## How much does the flat wave function in Fröhlich's band-bottom formula cost?

*For an alkali metal I start from $dE_0/dR=4\pi R^2u_0(R)^2[V(R)-E_0]$ on the cell sphere. Taking $u_0$ as flat then gives $E_0=-3/R+R_0^2/R^3$. Where exactly does flatness enter, and what is the first correction without it? I have Rb in mind, compressed by 10% in volume.*

---

**Short answer.** Flatness replaces the electron density at the cell surface by its cell average. The first correction is second order in the potential and lowers $E_0$. I have no measured input for Rb, so the numbers below belong to a model monovalent metal under the same compression. There the correction is −0.0196 Ry.

### Where flatness enters

Lengths are in Bohr radii and energies in rydbergs, so the s-state at the band bottom obeys

$$-\nabla^2u_0+Vu_0=E_0u_0,\qquad u_0'(R)=0,$$

with $V$ local and independent of energy and of $R$. Let $v=\partial u/\partial E$ for the solution regular at the origin. Combining the radial equation with its energy derivative gives

$$R^2(uv'-vu')\big|_R=-\int_0^R u^2r^2\,dr=-\frac1{4\pi}$$

for normalised $u=u_0$. Since $u_0'(R)=0$ must survive a change of $R$, $u_0''+v'\,dE_0/dR=0$. The wave equation at the surface gives $u_0''=(V-E_0)u_0$, and your starting relation follows.

Now define the surface density relative to the cell average, $\gamma=\tfrac{4\pi}{3}R^3u_0(R)^2$. With $V(R)=-2/R$,

$$\frac{dE_0}{dR}=\frac{3\gamma}{R}\left(-\frac2R-E_0\right).$$

Flatness is the step $\gamma=1$. It turns the equation into $(R^3E_0)'=-6R$, whose solution is $-3/R+R_0^2/R^3$, with minimum $-2/R_0$ at $R=R_0$.

### Dropping it

To find $\gamma$ we need a potential inside the cell. Take an empty-core pseudopotential: $V=0$ for $r<r_c$ and $V=-2/r$ for $r>r_c$, with $r_c<R$. Here $u_0$ is the nodeless pseudo-wave function.

Expand in powers of $V$, with $u_0\propto1+f+\dots$ and $\langle f\rangle=0$, where brackets denote the cell average. In first order

$$\nabla^2f=V-E_1,\qquad E_1=\langle V\rangle=-\frac3R+\frac{3r_c^2}{R^3}.$$

This is Fröhlich's formula with $R_0=\sqrt3\,r_c$. Averaging the second-order equation gives

$$E_2=\langle(V-E_1)f\rangle=\langle f\nabla^2f\rangle=-\langle f'^2\rangle .$$

The surface term vanishes because $f'(R)=0$. So any slope in $f$ lowers the energy.

One integration of $\nabla^2 f=V-E_1$ supplies that slope. With $x=r/R$ and $c=r_c/R$,

$$f'=\frac{R^2q}{r^2},\qquad q=(1-c^2)x^3-\begin{cases}0,&x<c\\x^2-c^2,&x>c\end{cases}$$

Hence $E_2=-3\int_0^1q^2x^{-2}dx$, or

$$\boxed{E_2=-\frac1{10}+\frac{27}{10}c^2-8c^3+\frac{69}{10}c^4-\frac32c^6}$$

The surface density follows from $f(R)=R\int_0^1xq\,dx$:

$$\gamma=1+2f(R)=1+\frac{R}{10}(1-c^2)(5c^2-1)$$

to first order. Putting this $\gamma$ into the equation for $dE_0/dR$ and collecting second-order terms reproduces $dE_2/dR$, so the two routes agree.

### Size under compression

Assume an uncompressed cell radius of 5 and a core radius $r_c=2.5$, both in Bohr radii. Removing 10% of the volume at fixed $r_c$ gives $R=4.827$ and, to first order, $\gamma=1.12$.

| | Flat result $E_1$ (Ry) | Correction $E_2$ (Ry) |
|---|---:|---:|
| Uncompressed | −0.4500 | −0.0172 |
| Compressed | −0.4548 | −0.0196 |
| Change | −0.00478 | −0.00245 |

In the compressed cell, $E_2$ is 4.3% of the flat band-bottom energy. For the *change* on compression the ratio is 51%. The flat formula therefore has a larger relative second-order correction in its compression response than in its energy.

How much do higher orders matter? Diagonalising the same radial problem on 80 spherical shells gives a total correction $E_0-E_1=-0.015$ Ry for the compressed cell. It has the same sign as $E_2$ but a smaller magnitude.

How does the cost of flatness change with the size of the cell? The plot shows $E_1$ and $E_1+E_2$ against $R$ at a fixed core radius of 2.5 Bohr radii, with the diagonalised $E_0$ of the compressed cell as a single point. The gap between the curves widens as the cell shrinks, so between the two marked radii the second-order energy falls further than the flat one.

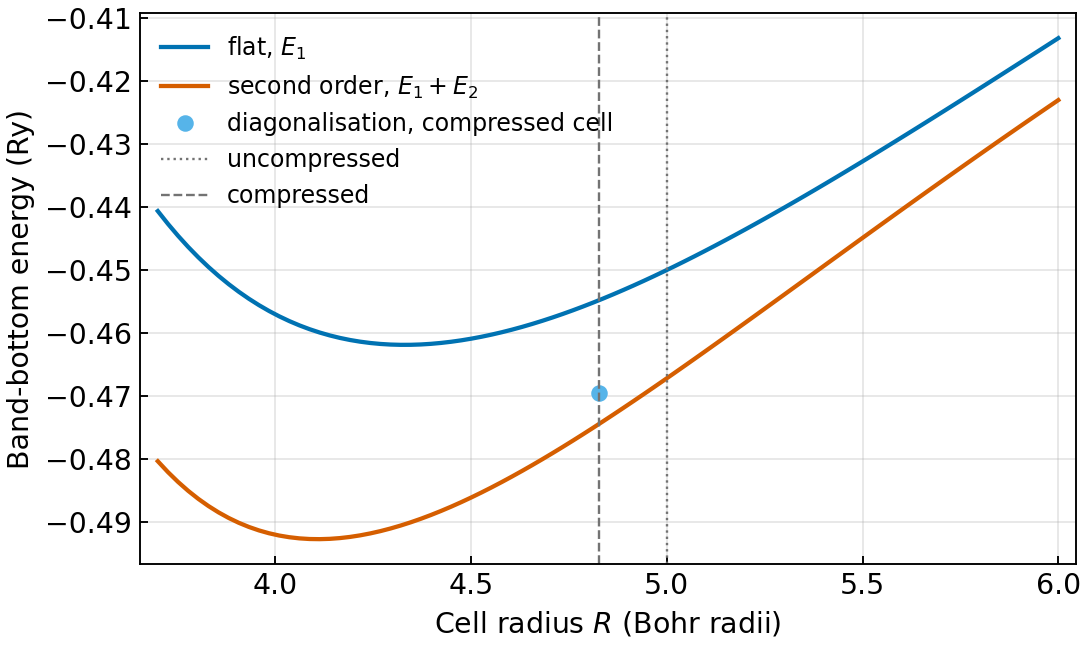

### What this does to the cohesive energy

Per atom, with $r_s=R$,

$$E_{\rm coh}=-I-\left[E_0+\frac{2.21\,\alpha}{r_s^2}+\frac{0.284}{r_s}+e_c\right].$$

Here $I$ is the positive ionisation energy, $\alpha$ the ratio of free to effective electron mass, and $e_c$ the correlation energy per electron. The $1/r_s$ term combines the electrons' Hartree and exchange energies.

With all terms except $E_0$ held fixed, lowering $E_0$ raises $E_{\rm coh}$ by the same amount. For the compressed model metal that is 0.27 eV per atom in second order, and 0.20 eV from the diagonalisation.